# Valence-band edges of a biaxially strained (001) layer

**The line to be annotated.** For a layer of a diamond-type semiconductor grown on (001), with in-plane strain $e_{xx}=e_{yy}$ and normal strain $e_{zz}$, let

$$Q=b\,(e_{zz}-e_{xx}),\qquad s=\sqrt{\Delta_0^2+2Q\Delta_0+9Q^2}.$$

The three valence-band edges at $\mathbf k=0$ are

$$E_{HH}=-Q,\qquad E_{LH}=\tfrac12\,(Q-\Delta_0+s),\qquad E_{SO}=\tfrac12\,(Q-\Delta_0-s).$$

Here $\Delta_0>0$ is the spin-orbit splitting of the unstrained crystal and $b<0$ is the tetragonal deformation potential. Electron energies count upwards. Tensile strain is positive. The zero of energy is the unstrained valence-band top, moved by the common shift $a_v\,\mathrm{Tr}\,e$ with $\mathrm{Tr}\,e=2e_{xx}+e_{zz}$.

**Premises.**

1. Without spin, the unstrained top consists of three degenerate real functions $X,Y,Z$. Under the point group $T_d$ about an atom they transform as the coordinates $x,y,z$.
2. The strain is uniform and acts to first order in $e$ within this triplet. Coupling to other bands is left out.
3. Spin-orbit coupling acts within the same triplet, and strain does not change its strength.
4. The layer is linearly elastic, takes over the in-plane lattice constant of a cubic substrate, and has a free top surface.

## Note 1. "The strain is diagonal, with one free component"

The square in-plane lattice of the substrate fixes $e_{xx}=e_{yy}$ and $e_{xy}=0$. The layer is laterally uniform, so mechanical equilibrium reads $\partial_z\sigma_{iz}=0$ for $i=x,y,z$. Each $\sigma_{iz}$ is therefore constant through the layer, and the free surface sets that constant to zero.

In a cubic crystal $\sigma_{xz}=2C_{44}e_{xz}$ and $\sigma_{yz}=2C_{44}e_{yz}$, so $e_{xz}=e_{yz}=0$. The remaining condition is

$$\sigma_{zz}=C_{11}e_{zz}+2C_{12}e_{xx}=0\quad\Rightarrow\quad e_{zz}=-\frac{2C_{12}}{C_{11}}\,e_{xx}.$$

Inserting this in the definition of $Q$ gives

$$Q=-b\left(1+\frac{2C_{12}}{C_{11}}\right)e_{xx}.$$

With $b<0$ and positive $C_{11}$, $C_{12}$, the sign of $Q$ is the sign of $e_{xx}$: positive for a layer in tension, negative for a layer in compression.

## Note 2. "Strain splits the triplet by a single constant $b$"

Let $V$ be the strain operator, linear in $e$. A twofold rotation about $z$ leaves a diagonal strain unchanged. It reverses $X$ and $Y$ and keeps $Z$. Hence $\langle X|V|Z\rangle=-\langle X|V|Z\rangle=0$, and $\langle Y|V|Z\rangle=0$ in the same way. The twofold rotation about $x$ reverses $Y$ and keeps $X$, which removes $\langle X|V|Y\rangle$. So $V$ is diagonal in $X,Y,Z$.

For the diagonal elements, consider the mirror operation that exchanges $y$ and $z$. It maps $X$ to itself and exchanges $e_{yy}$ with $e_{zz}$, so these two strains enter $\langle X|V|X\rangle$ with equal coefficients:

$$\langle X|V|X\rangle=l\,e_{xx}+m\,(e_{yy}+e_{zz}).$$

The threefold rotations permute the axes cyclically and give the other two elements with the same $l$ and $m$. Define

$$a_v=\frac{l+2m}{3},\qquad b=\frac{l-m}{3}.$$

Then $l=a_v+2b$ and $m=a_v-b$, and for $e_{xx}=e_{yy}$

$$\langle Z|V|Z\rangle=l\,e_{zz}+2m\,e_{xx}=a_v\,\mathrm{Tr}\,e+2b\,(e_{zz}-e_{xx})=a_v\,\mathrm{Tr}\,e+2Q,$$

$$\langle X|V|X\rangle=\langle Y|V|Y\rangle=l\,e_{xx}+m\,(e_{xx}+e_{zz})=a_v\,\mathrm{Tr}\,e-Q.$$

The shift $a_v\,\mathrm{Tr}\,e$ multiplies the unit matrix. It moves all edges together and is absorbed in the zero of energy. What remains has zero trace over the triplet: $-Q-Q+2Q=0$.

The sign convention for $b$ can be read off here. The level $Z$ lies above $X$ and $Y$ by $3Q=3b(e_{zz}-e_{xx})$. With $b<0$, stretching the crystal along $z$ relative to the plane lowers $Z$ relative to $X$ and $Y$.

## Note 3. "Spin-orbit coupling is $(\Delta_0/3)\,\mathbf L\cdot\boldsymbol\sigma$"

The functions $X,Y,Z$ belong to a crystal, so the use of an atomic angular momentum needs a reason. Write the coupling as $\sum_k h_k\sigma_k$, where $\sigma_k$ are the Pauli matrices and the $h_k$ are orbital operators forming an axial vector.

The coupling is Hermitian and unchanged by time reversal. Since $\sigma_k$ is odd under time reversal, $h_k$ is odd too. Between real functions, a Hermitian operator that is odd under time reversal has an imaginary antisymmetric matrix. Its diagonal elements vanish.

Take $h_z$. The twofold rotation about $z$ keeps $h_z$ and $Z$ but reverses $X$ and $Y$, so $\langle X|h_z|Z\rangle=\langle Y|h_z|Z\rangle=0$. The surviving element is written $\langle X|h_z|Y\rangle=-i\lambda$ with real $\lambda$. Cyclic permutation gives $\langle Y|h_x|Z\rangle=\langle Z|h_y|X\rangle=-i\lambda$.

These are $\lambda$ times the matrices of an angular momentum $L=1$, in units of $\hbar$, in the basis of coordinates. For example, $L_z=-i(x\partial_y-y\partial_x)$ acting on $y$ gives $-ix$. Thus

$$H_{so}=\lambda\,\mathbf L\cdot\boldsymbol\sigma .$$

To fix $\lambda$, set $\mathbf J=\mathbf L+\boldsymbol\sigma/2$. Squaring gives $J(J+1)=2+\tfrac34+\mathbf L\cdot\boldsymbol\sigma$ on a state of definite $J$. Hence $\mathbf L\cdot\boldsymbol\sigma=1$ for the four states with $J=3/2$, and $\mathbf L\cdot\boldsymbol\sigma=-2$ for the two states with $J=1/2$. The splitting is $3\lambda=\Delta_0$, so $\lambda=\Delta_0/3$. Positive $\Delta_0$ puts the quartet on top.

The unstrained top therefore lies at $+\Delta_0/3$ above the spinless triplet. Measuring energies from it means subtracting $\Delta_0/3$:

$$H=V'+\frac{\Delta_0}{3}\,(\mathbf L\cdot\boldsymbol\sigma-1),\qquad V'=Q\,(2-3L_z^2).$$

The form of $V'$ restates Note 2. The function $Z$ has $L_z=0$ and energy $2Q$. The combinations of $X$ and $Y$ with $L_z=\pm1$ have $L_z^2=1$ and energy $-Q$.

## Note 4. "The problem reduces to a two-by-two matrix"

Both parts of $H$ commute with $J_z=L_z+\sigma_z/2$: $V'$ because it contains $L_z$ alone, and $\mathbf L\cdot\boldsymbol\sigma$ because it is unchanged when orbit and spin rotate together. States with different $m_J$ do not mix. Time reversal pairs $m_J$ with $-m_J$, so each edge is twofold and positive $m_J$ suffices.

Label states by $L_z$ and spin. The value $m_J=3/2$ occurs once, in $|1\uparrow\rangle$. There $\mathbf L\cdot\boldsymbol\sigma=1$, the spin-orbit term cancels against the shift of the zero, and

$$E_{HH}=-Q.$$

The value $m_J=1/2$ occurs twice, in $|0\uparrow\rangle$ and $|1\downarrow\rangle$. With $L_\pm=L_x\pm iL_y$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$,

$$\mathbf L\cdot\boldsymbol\sigma=L_z\sigma_z+L_+\sigma_-+L_-\sigma_+ .$$

For $L=1$, $L_+|0\rangle=\sqrt2\,|1\rangle$ and $L_-|1\rangle=\sqrt2\,|0\rangle$. Therefore

$$\mathbf L\cdot\boldsymbol\sigma\,|0\uparrow\rangle=\sqrt2\,|1\downarrow\rangle,\qquad
\mathbf L\cdot\boldsymbol\sigma\,|1\downarrow\rangle=-|1\downarrow\rangle+\sqrt2\,|0\uparrow\rangle .$$

In the order $|0\uparrow\rangle,|1\downarrow\rangle$ the block is

$$M=\begin{pmatrix}2Q-\dfrac{\Delta_0}{3}&\dfrac{\sqrt2\,\Delta_0}{3}\\ \dfrac{\sqrt2\,\Delta_0}{3}&-Q-\dfrac{2\Delta_0}{3}\end{pmatrix}.$$

## Note 5. "Diagonalisation gives"

The trace is $\mathrm{Tr}\,M=Q-\Delta_0$. The determinant, multiplied out, is

$$\det M=-2Q^2-\frac{4Q\Delta_0}{3}+\frac{Q\Delta_0}{3}+\frac{2\Delta_0^2}{9}-\frac{2\Delta_0^2}{9}=-2Q^2-Q\Delta_0 .$$

The eigenvalues solve

$$P(E)=E^2-(Q-\Delta_0)E-2Q^2-Q\Delta_0=0 .$$

The discriminant is

$$(Q-\Delta_0)^2+8Q^2+4Q\Delta_0=\Delta_0^2+2Q\Delta_0+9Q^2=s^2,$$

and the two roots are the stated $E_{LH}$ and $E_{SO}$.

As a check, the three edges add up to $-Q+(Q-\Delta_0)=-\Delta_0$, the same sum as without strain. This is the zero trace of $V'$ in another form.

## Note 6. "The plus sign belongs to the light hole"

The sign is a matter of continuity. At $Q=0$ one has $s=\Delta_0$, so the plus root is $0$, which belongs to the quartet, and the minus root is $-\Delta_0$, which belongs to the split-off pair. Moreover,

$$s^2=(\Delta_0+Q)^2+8Q^2>0$$

for every real $Q$ when $\Delta_0>0$. The two roots do not meet, and each label can be followed from zero strain to any $Q$.

## Note 7. "Tension puts the light hole on top, compression the heavy hole"

This ordering follows for any size of $Q$ without expanding the root. Insert the heavy-hole energy into the polynomial of Note 5:

$$P(-Q)=Q^2+Q(Q-\Delta_0)-2Q^2-Q\Delta_0=-2Q\Delta_0 .$$

For $Q>0$ this is negative. A quadratic with positive leading coefficient is negative between its roots, so $E_{SO}<E_{HH}<E_{LH}$.

For $Q<0$ it is positive, so $-Q$ lies outside the interval between the roots. The midpoint of the roots, $(Q-\Delta_0)/2$, is negative while $-Q$ is positive. Hence $-Q$ lies above both roots, and $E_{SO}<E_{LH}<E_{HH}$.

## Note 8. "For small strain the light hole moves by $+Q$"

For $|Q|\ll\Delta_0$, expansion of the root to second order gives $s=\Delta_0+Q+4Q^2/\Delta_0$, so

$$E_{LH}=Q+\frac{2Q^2}{\Delta_0}+\dots,\qquad E_{SO}=-\Delta_0-\frac{2Q^2}{\Delta_0}+\dots$$

The linear terms show the quartet splitting symmetrically into $+Q$ and $-Q$. The quadratic terms are the repulsion between the light-hole and split-off states, which strain mixes.

In the opposite limit the sign of $Q$ matters. For $Q\gg\Delta_0$, $s\to3Q+\Delta_0/3$ and

$$E_{LH}\to2Q-\frac{\Delta_0}{3},\qquad E_{LH}-E_{HH}\to3Q-\frac{\Delta_0}{3}.$$

For $-Q\gg\Delta_0$, $s\to3|Q|-\Delta_0/3$ and

$$E_{LH}\to|Q|-\frac{2\Delta_0}{3},\qquad E_{HH}-E_{LH}\to\frac{2\Delta_0}{3}.$$

Within the premises, the separation of the two upper edges grows linearly under strong tension and tends to a constant under strong compression. The reason is orbital. Tension raises the single function $Z$, whose spin pair stands alone. Compression raises the pair $X,Y$, and spin-orbit coupling then separates $|1\uparrow\rangle$ from $|1\downarrow\rangle$.

How do the three edges move between strong compression and strong tension? They are plotted against $Q/\Delta_0$ with energies in units of $\Delta_0$, so that no material parameter remains to be fixed. The light- and heavy-hole edges cross at $Q=0$; towards strong compression, on the left, they become nearly parallel, while under tension, on the right, they move steadily apart.

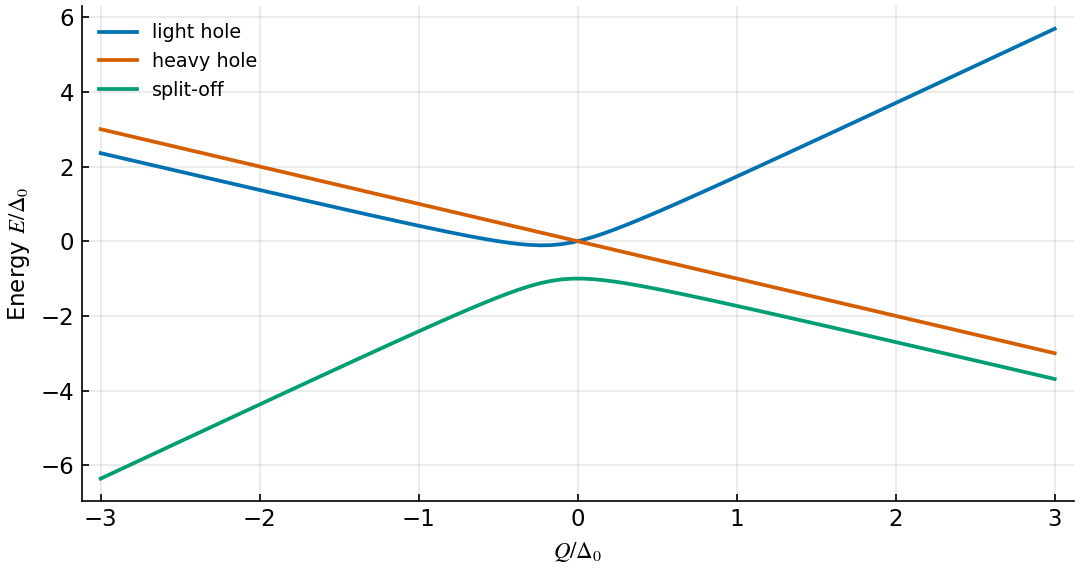

## Note 9. "The light-hole state is a mixture"

Let $w$ be the weight of $|0\uparrow\rangle$, that is of $Z$, in the normalised light-hole state. The Hellmann–Feynman theorem applies because the root is not degenerate within the block. The derivative $\partial M/\partial Q$ is diagonal with entries $2$ and $-1$, so

$$\frac{dE_{LH}}{dQ}=2w-(1-w)=3w-1 .$$

Differentiating the stated $E_{LH}$ gives $\tfrac12\left[1+(\Delta_0+9Q)/s\right]$, and therefore

$$w=\frac12+\frac{\Delta_0+9Q}{6s}.$$

At $Q=0$ this is $2/3$, the weight in the state $J=3/2$, $m_J=1/2$. For $Q\gg\Delta_0$ it tends to 1, and the light-hole edge becomes a $Z$ state.

## Note 10. Numbers for Si on relaxed Si$_{1-x}$Ge$_x$(001)

Take a coherent Si layer on a relaxed substrate with $x$ = 0.3. The model assumes that the substrate's lattice constant exceeds that of Si by the fraction $fx$, with an assumed $f$ = 0.04. It also uses an assumed deformation potential $b$ = −2 eV. The energies below are results of this model.

The compiled values are $\Delta_0$ = 0.044 eV (300 K, Ioffe Institute NSM archive), $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated).

**Strain.** The in-plane strain is $e_{xx}=fx$ = 1.20 percent, a tension. Note 1 gives $e_{zz}$ = −0.926 percent.

**Splitting parameter.** $Q=b(e_{zz}-e_{xx})$ = 42.5 meV, so $Q/\Delta_0$ = 0.967. The root is $s$ = 148 meV.

**Edges**, from the unstrained top moved by $a_v\,\mathrm{Tr}\,e$:

| Edge | Formula | Energy (meV) |
|---|---|---|
| Light hole | $(Q-\Delta_0+s)/2$ | 73.4 |
| Heavy hole | $-Q$ | −42.5 |
| Split-off | $(Q-\Delta_0-s)/2$ | −74.8 |

The light hole is on top, as Note 7 requires for $Q>0$. It lies 116 meV above the heavy hole. This separation does not depend on $a_v$.

The expansions of Note 8 can be compared with this light-hole energy. The linear term alone gives 42.5 meV, which is too low. Adding the quadratic term gives 125 meV, which is too high. The strong-tension form $2Q-\Delta_0/3$ gives 70.4 meV and comes closest of the three. The weight of $Z$ in the light-hole state is $w$ = 0.980, above its unstrained value of $2/3$: in this model the top of the valence band has moved towards a pure $Z$ state.